\section*{Grain-boundary resistivity of a model tungsten line from the boundary transmission}

\subsection*{Problem}

I model a tungsten line as a row of grains along the $x$ axis. Each grain boundary is a plane normal to that axis and spans the whole cross-section. The boundaries have spacing $D=12$~nm. The line is 20~nm wide and 40~nm high, contains $N=100$ grains with one boundary each, and carries a current $I=0.04$~mA. As the outcome of a transmission calculation for one boundary between two perfect grains, I am given the mean transmission per mode at the Fermi energy, $T=0.6$.

For the grains I assume two round model parameters. The number of propagating modes per unit area, counted for one direction of motion and without spin, is $m=20\ \mathrm{nm^{-2}}$. The resistivity of the same line without boundaries is $\rho_0=50\ \Omega\,\mathrm{nm}$. Every number that rests on these two parameters is a result for the model and is no statement about real tungsten.

I set myself five tasks.
\begin{enumerate}
\item[(a)] Derive the resistivity $\rho$ of the line in terms of $\rho_0$, $m$, $T$ and $D$.
\item[(b)] Evaluate the specific resistance $\gamma$ of one boundary, the resistivity, the resistance of the line and the voltage drops.
\item[(c)] Relate $\gamma$ to the two-terminal conductance of one boundary, and check the result by composing the transmissions along the whole line.
\item[(d)] Find how $\rho$ responds to $T$ and $D$, and which transmission or spacing brings the boundary term down to a fraction $f=0.25$ of $\rho_0$.
\item[(e)] For a thin barrier with the same mean transmission, find how the resistance per boundary changes when the modes do not mix.
\end{enumerate}

\subsection*{Premises and conventions}

The electron charge is $-e$ with $e>0$, and $h=2\pi\hbar$ is Planck's constant. The cross-section is $A$, the length is $L=ND$, and the current density $j=I/A$ counts as positive along $+x$. I give resistivities in $\Omega\,\mathrm{nm}$, with $1\ \mu\Omega\,\mathrm{cm}=10\ \Omega\,\mathrm{nm}$. A specific resistance is a resistance multiplied by an area and has the unit $\Omega\,\mathrm{nm^2}$. The derivation uses five premises.
\begin{enumerate}
\item The electrons are independent and spin degenerate. I work at zero temperature, without a magnetic field and in linear response, so that all scattering probabilities are taken at the Fermi energy $E_F$.
\item Every grain has $M=mA$ modes in each direction. Every boundary scatters elastically, with a unitary scattering matrix and the same mean transmission $T>0$.
\item Transport is incoherent. Phase is lost between successive scattering events, so I add probabilities and not amplitudes.
\item The modes mix. Inside a grain, electrons are redistributed among the modes of one direction, with their total flux conserved, so that these modes share one electrochemical potential at each $x$.
\item Inside a grain, an electron reverses its direction with probability $dx/\ell$ over a distance $dx$. The backscattering length $\ell$ is the same for both directions and includes all scattering that contributes to $\rho_0$.
\end{enumerate}

\subsection*{(a) Derivation}

\paragraph{Current carried by the modes.}
I begin with one mode of dispersion $E(k)$. The states in an interval $dk$ hold $2\,dk/2\pi$ electrons per unit length, where the factor 2 counts spin, and they move with the group velocity $v=\hbar^{-1}dE/dk$. Their particle flux is
\begin{equation}
2\,\frac{dk}{2\pi}\,\frac{1}{\hbar}\frac{dE}{dk}=\frac{2}{h}\,dE .
\label{eq:flux}
\end{equation}
The dispersion has cancelled, so every mode carries the same flux per unit energy.

By premise 4 the right-moving modes are filled up to one level $\mu_+$ and the left-moving modes up to another level $\mu_-$. I express these levels as voltages through $\mu_\pm=E_F-eV_\pm$. The net particle flux along $+x$ is $2M(\mu_+-\mu_-)/h$. Multiplying it by $-e/A$ gives the current density,
\begin{equation}
j=\frac{V_+-V_-}{\gamma_Q},\qquad \gamma_Q\equiv\frac{h}{2e^2m}.
\label{eq:j}
\end{equation}
Since $h/e^2$ is a resistance and $m$ an inverse area, $\gamma_Q$ is a specific resistance. I define the local voltage as the mean over the two directions,
\begin{equation}
V=\tfrac12\,(V_++V_-).
\label{eq:V}
\end{equation}
In a steady state $j$ is the same at every $x$, and by Eq.~\eqref{eq:j} so is $V_+-V_-$. Any other fixed weighting of $V_+$ and $V_-$ with weights that sum to one therefore shifts $V$ by a constant and leaves the voltage drops within the line unchanged.

\paragraph{One boundary.}
The scattering matrix relates the flux-normalised outgoing amplitudes to the incoming ones. I write it in $M\times M$ blocks,
\begin{equation}
S=\begin{pmatrix} r & t'\\ t & r'\end{pmatrix},\qquad
T\equiv\frac{1}{M}\,\mathrm{Tr}\,t^\dagger t ,
\label{eq:S}
\end{equation}
where $r$ and $t$ belong to incidence from the left, and $r'$ and $t'$ to incidence from the right. The second relation defines the mean transmission per mode. From $S^\dagger S=1$ I get $r^\dagger r+t^\dagger t=1$, and from $SS^\dagger=1$ I get $rr^\dagger+t't'^\dagger=1$ and $tt^\dagger+r'r'^\dagger=1$. The traces of these three relations give
\begin{equation}
\mathrm{Tr}\,t'^\dagger t'=MT,\qquad
\mathrm{Tr}\,r^\dagger r=\mathrm{Tr}\,r'^\dagger r'=M(1-T).
\label{eq:traces}
\end{equation}
The mean transmission is thus the same from both sides, whether or not the boundary is symmetric.

I mark values just to the left and just to the right of the boundary by $\mathrm L$ and $\mathrm R$. The incoming modes have the voltages $V_+^{\mathrm L}$ and $V_-^{\mathrm R}$. By premise 3, outgoing mode $n$ on the right has the voltage $\sum_p|t_{np}|^2V_+^{\mathrm L}+\sum_p|r'_{np}|^2V_-^{\mathrm R}$, and a corresponding sum holds on the left. Mixing conserves the flux, and by Eq.~\eqref{eq:flux} all modes weigh equally in the flux, so mixing replaces the outgoing voltages by their arithmetic mean over $n$. With Eq.~\eqref{eq:traces} I obtain
\begin{equation}
\begin{aligned}
V_+^{\mathrm R}&=T\,V_+^{\mathrm L}+(1-T)\,V_-^{\mathrm R},\\
V_-^{\mathrm L}&=(1-T)\,V_+^{\mathrm L}+T\,V_-^{\mathrm R}.
\end{aligned}
\label{eq:out}
\end{equation}
Inserting these values into Eq.~\eqref{eq:j} gives the same current on both sides,
\begin{equation}
\gamma_Q\,j=V_+^{\mathrm L}-V_-^{\mathrm L}=V_+^{\mathrm R}-V_-^{\mathrm R}
=T\,(V_+^{\mathrm L}-V_-^{\mathrm R}).
\label{eq:jb}
\end{equation}
The local voltages of Eq.~\eqref{eq:V} are $V^{\mathrm L}=\tfrac12[(2-T)V_+^{\mathrm L}+TV_-^{\mathrm R}]$ and $V^{\mathrm R}=\tfrac12[TV_+^{\mathrm L}+(2-T)V_-^{\mathrm R}]$. Their difference is
\begin{equation}
V^{\mathrm L}-V^{\mathrm R}=(1-T)\,(V_+^{\mathrm L}-V_-^{\mathrm R}).
\label{eq:drop}
\end{equation}
I divide Eq.~\eqref{eq:drop} by the current density from Eq.~\eqref{eq:jb}. The incoming voltages cancel, and the specific resistance of the boundary is
\begin{equation}
\gamma\equiv\frac{V^{\mathrm L}-V^{\mathrm R}}{j}
=\gamma_Q\,\frac{1-T}{T}
=\frac{h}{2e^2m}\left(\frac1T-1\right).
\label{eq:gamma}
\end{equation}
It vanishes for a transparent boundary, $T=1$, and grows without bound as $T\to0$.

\paragraph{The interior of a grain.}
By premise 5, over a distance $dx$ the right-movers lose the fraction $dx/\ell$ of their flux and gain the same fraction of the left-moving flux. The left-movers obey the same balance along $-x$. These two balances read
\begin{equation}
\frac{dV_+}{dx}=-\frac{V_+-V_-}{\ell},\qquad
-\frac{dV_-}{dx}=\frac{V_+-V_-}{\ell}.
\label{eq:grain}
\end{equation}
The two slopes are equal, so the current is conserved. With Eqs.~\eqref{eq:j} and \eqref{eq:V} the local voltage falls as $dV/dx=-\gamma_Q\,j/\ell$. This is Ohm's law, and it identifies the resistivity of the line without boundaries,
\begin{equation}
\rho_0=\frac{\gamma_Q}{\ell}.
\label{eq:rho0}
\end{equation}
The assumed values of $m$ and $\rho_0$ therefore fix $\ell$.

\paragraph{The row of grains.}
One period of the line consists of one grain interior and one boundary, and the same current passes through both. The voltage drop per period is $j(\rho_0D+\gamma)$. I define the resistivity of the line as this drop divided by $jD$, which gives
\begin{equation}
\rho=\rho_0+\frac{\gamma}{D}
=\rho_0+\frac{h}{2e^2mD}\left(\frac1T-1\right).
\label{eq:rho}
\end{equation}
The positions of the boundaries do not enter the total drop $j(\rho_0L+N\gamma)$. Equation~\eqref{eq:rho} thus holds under premises 1 to 5 for unequal grains as well, with $D=L/N$ the mean spacing.

\subsection*{(b) Numbers for the model line}

One spin-degenerate mode has the resistance $h/2e^2=12906\ \Omega$. With the assumed mode density,
\begin{equation}
\gamma_Q=\frac{12906\ \Omega}{20\ \mathrm{nm^{-2}}}
=645.3\ \Omega\,\mathrm{nm^2}.
\end{equation}
Equation~\eqref{eq:rho0} then gives the backscattering length $\ell=\gamma_Q/\rho_0=12.91$~nm. The given transmission makes $1/T-1=0.6667$, so Eq.~\eqref{eq:gamma} yields
\begin{equation}
\gamma=645.3\ \Omega\,\mathrm{nm^2}\times0.6667
=430.2\ \Omega\,\mathrm{nm^2}.
\end{equation}
Dividing by the spacing turns this specific resistance into a resistivity,
\begin{equation}
\frac{\gamma}{D}=\frac{430.2\ \Omega\,\mathrm{nm^2}}{12\ \mathrm{nm}}
=35.85\ \Omega\,\mathrm{nm},
\end{equation}
and the resistivity of the model line is
\begin{equation}
\rho=50\ \Omega\,\mathrm{nm}+35.85\ \Omega\,\mathrm{nm}
=85.85\ \Omega\,\mathrm{nm}.
\end{equation}
The boundaries raise the resistivity by the factor $\rho/\rho_0=1.72$ and account for 41.8\,\% of the total. The two terms of Eq.~\eqref{eq:rho} are equal at the spacing
\begin{equation}
D^*=\frac{\gamma}{\rho_0}=\ell\,\frac{1-T}{T}=8.60\ \mathrm{nm}.
\label{eq:Dstar}
\end{equation}
The given spacing exceeds $D^*$, so the grain interiors contribute more than the boundaries.

The cross-section is $A=800\ \mathrm{nm^2}$ and the length is $L=1200$~nm. The resistance of the line is
\begin{equation}
R=\frac{\rho L}{A}
=\frac{85.85\ \Omega\,\mathrm{nm}\times1200\ \mathrm{nm}}{800\ \mathrm{nm^2}}
=128.8\ \Omega ,
\end{equation}
to which each boundary contributes $\gamma/A=0.538\ \Omega$.

The given current corresponds to $j=50\ \mathrm{nA/nm^2}$. The local voltage falls linearly by $j\rho_0D=0.0300$~mV through each grain and then steps down by $j\gamma=0.0215$~mV at the boundary. Over the $N$ periods these drops add up to $IR=5.15$~mV.

\subsection*{(c) The two-terminal conductance and a check}

\paragraph{One boundary between reservoirs.}
I now place one boundary between two perfect grains without backscattering and attach reflectionless reservoirs to their ends. The reservoirs fix the incoming voltages $V_+^{\mathrm L}$ and $V_-^{\mathrm R}$, so the applied voltage is their difference. Equation~\eqref{eq:jb} then gives the Landauer conductance $G=(2e^2/h)MT$. The corresponding specific resistance splits into two parts,
\begin{equation}
\frac{A}{G}=\frac{\gamma_Q}{T}=\gamma_Q+\gamma
=1076\ \Omega\,\mathrm{nm^2}.
\label{eq:two}
\end{equation}
To locate the part $\gamma_Q$, I compare each reservoir with the local voltage next to it. Equations~\eqref{eq:j} and \eqref{eq:V} give $V_+^{\mathrm L}-V^{\mathrm L}=V^{\mathrm R}-V_-^{\mathrm R}=\gamma_Q\,j/2$. Half of $\gamma_Q$ thus belongs to each contact, and this contribution remains when $T=1$.

To extract $\gamma$ from a computed conductance I therefore subtract the result for the perfect grain, whose conductance is $G_0=(2e^2/h)M$:
\begin{equation}
\gamma=\frac{A}{G}-\frac{A}{G_0}.
\label{eq:extract}
\end{equation}
Using $A/G$ in place of $\gamma$ would count a pair of contacts at every boundary. It would multiply the boundary term by $1/(1-T)=2.5$ and give $139.6\ \Omega\,\mathrm{nm}$ instead of $85.85\ \Omega\,\mathrm{nm}$.

\paragraph{The whole line between reservoirs.}
As a check that does not use the local voltage, I compose the transmissions directly. Take two scatterers with mean transmissions $T_1$ and $T_2$. An electron can pass both after any number $n$ of round trips between them. By premises 3 and 4 each round trip has the probability $(1-T_1)(1-T_2)$, so
\begin{equation}
T_{12}=T_1T_2\sum_{n=0}^{\infty}\bigl[(1-T_1)(1-T_2)\bigr]^n
=\frac{T_1T_2}{T_1+T_2-T_1T_2}.
\end{equation}
Taking the reciprocal and subtracting one, I find that $1/T-1$ is additive,
\begin{equation}
\frac{1}{T_{12}}-1=\left(\frac{1}{T_1}-1\right)+\left(\frac{1}{T_2}-1\right).
\label{eq:add}
\end{equation}

The transmission $T_g$ of a grain interior follows from Eq.~\eqref{eq:grain} with $V_+(0)=V_0$ and $V_-(D)=0$. The constant difference $V_+-V_-$ then equals $V_+(D)=T_gV_0$, and integrating the first balance gives $T_gV_0=V_0-T_gV_0D/\ell$. Hence
\begin{equation}
T_g=\frac{\ell}{\ell+D}=0.518,\qquad \frac{1}{T_g}-1=\frac{D}{\ell}=0.9298.
\end{equation}
Applying Eq.~\eqref{eq:add} to $N$ interiors and $N$ boundaries gives the transmission of the line,
\begin{equation}
\frac{1}{T_{\mathrm{line}}}=1+N\left(\frac{D}{\ell}+\frac1T-1\right)=160.6.
\label{eq:Tline}
\end{equation}
Its two-terminal resistance $R_2$ follows from the Landauer conductance,
\begin{equation}
R_2=\frac{\gamma_Q}{A\,T_{\mathrm{line}}}
=\frac{\gamma_Q}{A}+\frac{L}{A}\left(\rho_0+\frac{\gamma}{D}\right)
=129.6\ \Omega .
\label{eq:R2}
\end{equation}
The term proportional to $L$ reproduces Eq.~\eqref{eq:rho} and the resistance $R$ of part (b). The contact term, $\gamma_Q/A=0.807\ \Omega$, appears once for the whole line.

\subsection*{(d) Dependence on transmission and spacing}

Differentiating Eqs.~\eqref{eq:gamma} and \eqref{eq:rho} at fixed $m$, $\rho_0$ and $D$, I get
\begin{equation}
\frac{d\ln\gamma}{dT}=-\frac{1}{T(1-T)},\qquad
\frac{d\rho}{dT}=-\frac{\gamma_Q}{DT^2}.
\label{eq:sens}
\end{equation}
To first order, an uncertainty of 0.02 in the computed transmission therefore means an uncertainty of 8.3\,\% in $\gamma$ and of $3.0\ \Omega\,\mathrm{nm}$ in $\rho$. For finite changes I evaluate Eq.~\eqref{eq:rho} itself. The last three columns of the table give $\rho$ in $\Omega\,\mathrm{nm}$ for the model line.
\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ & $\gamma$ ($\Omega\,\mathrm{nm^2}$) & $D=6$ nm & $D=12$ nm & $D=24$ nm\\
\hline
0.4 & 968 & 211.3 & 130.7 & 90.3\\
0.6 & 430 & 121.7 & 85.9 & 67.9\\
0.8 & 161 & 76.9 & 63.4 & 56.7\\
\hline
\end{tabular}
\end{center}

The target $\gamma/D=f\rho_0$ becomes $1/T-1=fD/\ell$ with Eq.~\eqref{eq:rho0}. I solve it once for the transmission at the given spacing and once for the spacing at the given transmission:
\begin{equation}
T_f=\frac{\ell}{\ell+fD}=0.811,\qquad
D_f=\frac{D^*}{f}=34.4\ \mathrm{nm}.
\end{equation}
Either change brings the resistivity to $(1+f)\rho_0=62.5\ \Omega\,\mathrm{nm}$.

The plot below shows $\rho$ from Eq.~\eqref{eq:rho} against $T$ for the three spacings of the table, with $m=20\ \mathrm{nm^{-2}}$ and $\rho_0=50\ \Omega\,\mathrm{nm}$ held fixed. The curves meet at $\rho_0$ for $T=1$ and rise ever more steeply as $T$ falls, most strongly for the smallest grains. The curve for $D=12$~nm crosses the horizontal target line $(1+f)\rho_0$ at $T_f=0.811$, while smaller grains need a higher transmission to reach it and larger grains tolerate a lower one.

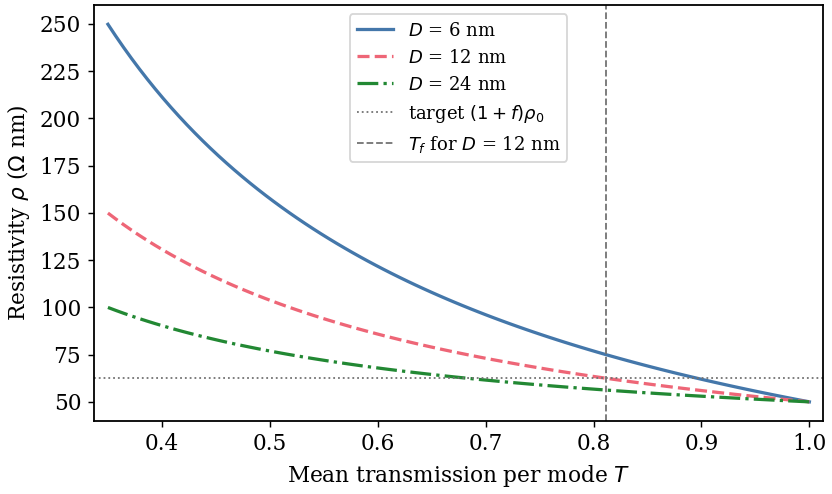

\subsection*{(e) The same mean transmission without mode mixing}

To isolate the effect of premise 4, I switch off the backscattering in the grains, $\ell\to\infty$, and keep the transport incoherent. With mixing, the resistance per boundary is still $\gamma$. Without mixing, I let each electron keep its mode along the whole line and meet the same transmission $\tau$ at every boundary, where $\tau<1$ depends on the mode. Angle brackets denote the average over modes, so that $T=\langle\tau\rangle$.

Equation~\eqref{eq:add} now applies to each mode separately, and the modes conduct in parallel. For $N$ boundaries this gives
\begin{equation}
\frac{\gamma_Q}{AR_2}=\left\langle\frac{\tau}{\tau+N(1-\tau)}\right\rangle .
\label{eq:par}
\end{equation}
Multiplied by $N$, the right side tends to $\langle\tau/(1-\tau)\rangle$ as $N\to\infty$. The specific resistance per boundary of a long line with conserved modes is therefore
\begin{equation}
\gamma_c\equiv\lim_{N\to\infty}\frac{AR_2}{N}
=\frac{\gamma_Q}{\langle\tau/(1-\tau)\rangle}.
\label{eq:gc}
\end{equation}
The function $\tau/(1-\tau)$ has the positive second derivative $2/(1-\tau)^3$. Jensen's inequality then gives $\langle\tau/(1-\tau)\rangle\ge T/(1-T)$, so $\gamma_c\le\gamma$, with equality when all modes have the same transmission.

For a number I need the distribution of $\tau$. I assume free electrons of mass $m_{\mathrm e}$ and Fermi wave number $k_F$, with the transverse wave vectors $\mathbf k_\parallel$ treated as a continuum, and I model the boundary as the barrier $U\delta(x)$. The modes fill the disc $k_\parallel\le k_F$ with density $A/(2\pi)^2$, so $m=k_F^2/4\pi$ and $k_F=15.9\ \mathrm{nm^{-1}}$.

A mode has the longitudinal wave number $k=(k_F^2-k_\parallel^2)^{1/2}$. I write its wave function as $e^{ikx}+b\,e^{-ikx}$ on the left and $a\,e^{ikx}$ on the right. Continuity requires $1+b=a$, and the jump of the derivative at the barrier requires $ika-ik(1-b)=2\kappa a$ with $\kappa=m_{\mathrm e}U/\hbar^2$. The solution is $a=k/(k+i\kappa)$, so
\begin{equation}
\tau=|a|^2=\frac{u}{u+s},\qquad u=\frac{k^2}{k_F^2},\qquad s=\frac{\kappa^2}{k_F^2}.
\end{equation}
Since $|du|=2k_\parallel\,dk_\parallel/k_F^2$ is the fraction of the disc in a ring of width $dk_\parallel$, the variable $u$ is uniformly distributed between 0 and 1. The mean transmission is
\begin{equation}
T=\int_0^1\frac{u\,du}{u+s}=1-s\ln\left(1+\frac1s\right).
\label{eq:Ts}
\end{equation}
The integrand decreases with $s$, so a given $T$ fixes a single $s$. For $T=0.6$ I find $s=0.247$, which corresponds to $U=\hbar^2k_F\sqrt{s}/m_{\mathrm e}=0.600\ \mathrm{eV\,nm}$.

For this barrier $\tau/(1-\tau)=u/s$, whose average is $1/2s$. Equation~\eqref{eq:gc} gives
\begin{equation}
\gamma_c=2s\,\gamma_Q=319\ \Omega\,\mathrm{nm^2}=0.741\,\gamma .
\end{equation}
At finite $N$, the average in Eq.~\eqref{eq:par} is the integral of Eq.~\eqref{eq:Ts} with $s$ replaced by $Ns$. For the 100 boundaries of my line, with no backscattering in the grains, it gives $R_2=40.9\ \Omega$. With mixing, Eq.~\eqref{eq:R2} at $\rho_0=0$ gives $R_2=54.6\ \Omega$.

Without mixing, a boundary with $\tau=T$ in every mode and the thin barrier have the same two-terminal conductance, yet they give different resistances per boundary in a long line, $\gamma$ and $\gamma_c$. Premise 4 is thus the step that reduces the transmission matrix to the single number $T$. Under premises 1 to 5, the model line with $D=12$~nm and $T=0.6$ has $\gamma=430\ \Omega\,\mathrm{nm^2}$ and $\rho=85.9\ \Omega\,\mathrm{nm}$.